\section*{Appendix: Sheet width of a complementary stack at fixed cell height}

\subsection*{Problem}

A logic cell contains one n-channel and one p-channel nanosheet transistor. The cell height $H=180\,\mathrm{nm}$ is the dimension of the cell in the wafer plane perpendicular to the channel current, and sheet widths are measured along the same direction. Two layouts are compared.

In the side-by-side layout, both devices lie in one tier, separated by an n--p gap $S=40\,\mathrm{nm}$. In the sequential complementary stack, they lie one above the other in separately patterned tiers and need no lateral gap. The contact to the bottom tier passes the top tier through a tap, which takes a width $d=50\,\mathrm{nm}$, clearances included.

All results refer to a geometric model with the following premises.
\begin{enumerate}
\item The edge overhead $e$, the sum of the margins at the two cell boundaries, is the same in both layouts and both tiers. Its assumed value is $e=30\,\mathrm{nm}$.
\item The n and p sheets have equal widths, except in part (e), and are as wide as the cell allows.
\item Each device has an assumed number $N=3$ of rectangular sheets of assumed thickness $t=5\,\mathrm{nm}$, gated on all four sides.
\item Both layouts fit into the cell: $H-e>S$ and $H-e>d$.
\end{enumerate}

(a) Find the sheet width in each layout and the width gain $G$ of the stack. (b) Find the tap widths for which $G>2$ and $G>1$, and the dependence of $G$ on $e$. (c) Find the gain in gated perimeter. (d) Find the cell height at which the stack matches the original side-by-side sheet width. (e) Find the gain in summed width if the tap narrows the top tier alone.

\subsection*{Solution}

\paragraph{(a) Width gain.}
Side by side, the height is shared among the overhead, the gap and two sheets of width $W_{\mathrm{s}}$, so $H=e+S+2W_{\mathrm{s}}$ and
\begin{equation}
W_{\mathrm{s}}=\frac{H-e-S}{2}
=\frac{180\,\mathrm{nm}-30\,\mathrm{nm}-40\,\mathrm{nm}}{2}
=55\,\mathrm{nm}.
\label{eq:side}
\end{equation}
The top tier of the stack holds the overhead, the tap and one sheet of width $W_{\mathrm{c}}$, so $H=e+d+W_{\mathrm{c}}$ and
\begin{equation}
W_{\mathrm{c}}=H-e-d
=180\,\mathrm{nm}-30\,\mathrm{nm}-50\,\mathrm{nm}
=100\,\mathrm{nm}.
\label{eq:stack}
\end{equation}
By premise 2 the bottom sheets have this width too. Dividing Eq.~\eqref{eq:stack} by Eq.~\eqref{eq:side} gives
\begin{equation}
G=\frac{W_{\mathrm{c}}}{W_{\mathrm{s}}}
=\frac{2(H-e-d)}{H-e-S}
=\frac{100\,\mathrm{nm}}{55\,\mathrm{nm}}
=1.82.
\label{eq:gain}
\end{equation}

\paragraph{(b) Thresholds.}
Writing $H-e-d=(H-e-S)+(S-d)$ in Eq.~\eqref{eq:gain} yields
\begin{equation}
G=2+\frac{2(S-d)}{H-e-S}.
\label{eq:excess}
\end{equation}
The denominator is positive by premise 4. Hence $G>2$ if and only if $d<S$, and $G=2$ at $d=S$. Here the tap is wider than the gap by $10\,\mathrm{nm}$, so $G<2$ for every $H$ and $e$ allowed by premise 4.

The condition $G>1$ reads $2(H-e-d)>H-e-S$, or
\begin{equation}
d<d_1=\frac{H-e+S}{2}=95\,\mathrm{nm},
\label{eq:even}
\end{equation}
which the given tap satisfies. Differentiating Eq.~\eqref{eq:excess} gives
\begin{equation}
\frac{\partial G}{\partial e}=\frac{2(S-d)}{(H-e-S)^2},
\end{equation}
which is negative for $d>S$. As the assumed overhead rises from $20\,\mathrm{nm}$ to $40\,\mathrm{nm}$, the gain falls from $1.83$ to $1.80$.

\paragraph{(c) Gated perimeter.}
A device with sheets of width $W$ has the gated perimeter $P=2N(W+t)$. This is $P_{\mathrm{s}}=360\,\mathrm{nm}$ side by side and $P_{\mathrm{c}}=630\,\mathrm{nm}$ in the stack. In their ratio $N$ cancels:
\begin{equation}
G_P=\frac{W_{\mathrm{c}}+t}{W_{\mathrm{s}}+t}
=1+(G-1)\frac{W_{\mathrm{s}}}{W_{\mathrm{s}}+t}
=1.75.
\end{equation}
Since $W_{\mathrm{s}}/(W_{\mathrm{s}}+t)<1$, a gain $G>1$ implies $1<G_P<G$. Equations~\eqref{eq:side} and \eqref{eq:stack} give $W_{\mathrm{c}}-2W_{\mathrm{s}}=S-d$, and therefore
\begin{equation}
G_P-2=\frac{S-d-t}{W_{\mathrm{s}}+t}.
\end{equation}
More than doubling the perimeter thus requires $d<S-t=35\,\mathrm{nm}$.

\paragraph{(d) Height at equal width.}
With $e$ and $d$ unchanged, a stack with sheets of width $W_{\mathrm{s}}$ needs the height
\begin{equation}
H'=e+d+W_{\mathrm{s}}=\frac{H+e-S}{2}+d=135\,\mathrm{nm}.
\end{equation}
By Eq.~\eqref{eq:even}, the saving is $H-H'=d_1-d=45\,\mathrm{nm}$. At equal cell length along the channel, the area ratio is $H'/H=0.750$.

\paragraph{(e) Unequal tiers.}
Let the tap land on top of the bottom-tier source or drain, so that the bottom sheets can take the width $W_{\mathrm{b}}=H-e=150\,\mathrm{nm}$ while the top sheets keep $W_{\mathrm{c}}$. The sum of the n and p sheet widths then grows by
\begin{equation}
G_{\Sigma}=\frac{W_{\mathrm{b}}+W_{\mathrm{c}}}{2W_{\mathrm{s}}}
=2+\frac{2S-d}{H-e-S}
=2.27.
\end{equation}
This gain exceeds two if and only if $d<2S=80\,\mathrm{nm}$. The given tap lies between $S$ and $2S$: the model stack falls short of doubling the summed width with equal devices, and more than doubles it with a bottom device $1.50$ times as wide as the top one.

All three gains fall linearly as the tap widens, but $G_{\Sigma}$ falls only half as fast as $G$, because the tap then narrows one tier alone. The figure shows them against $d$ at $H=180\,\mathrm{nm}$, $S=40\,\mathrm{nm}$, $e=30\,\mathrm{nm}$ and $t=5\,\mathrm{nm}$: $G_P$ drops below two at $d=35\,\mathrm{nm}$, $G$ at $40\,\mathrm{nm}$ and $G_{\Sigma}$ only at $80\,\mathrm{nm}$. The lines for $G$ and $G_P$ cross at $d_1=95\,\mathrm{nm}$, where both equal one and the stack with equal devices loses its advantage in width.

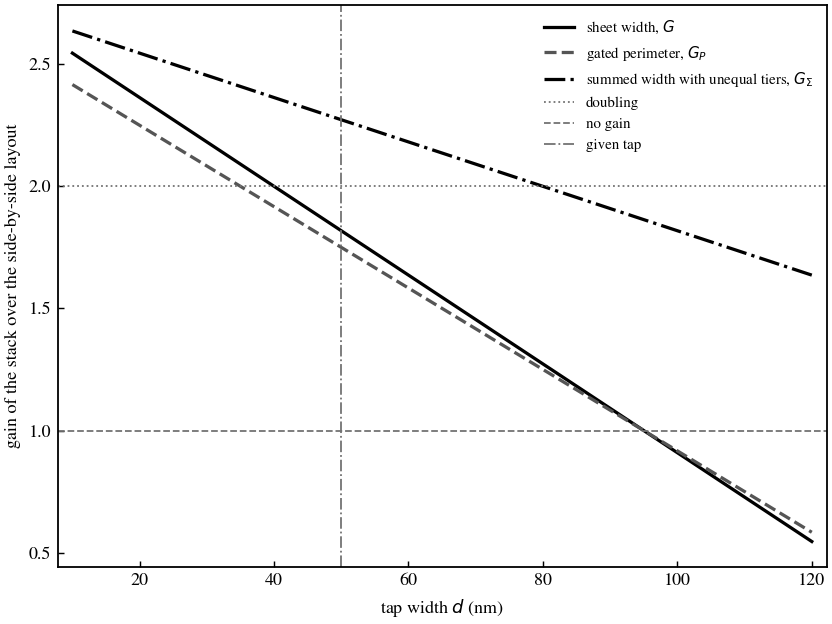

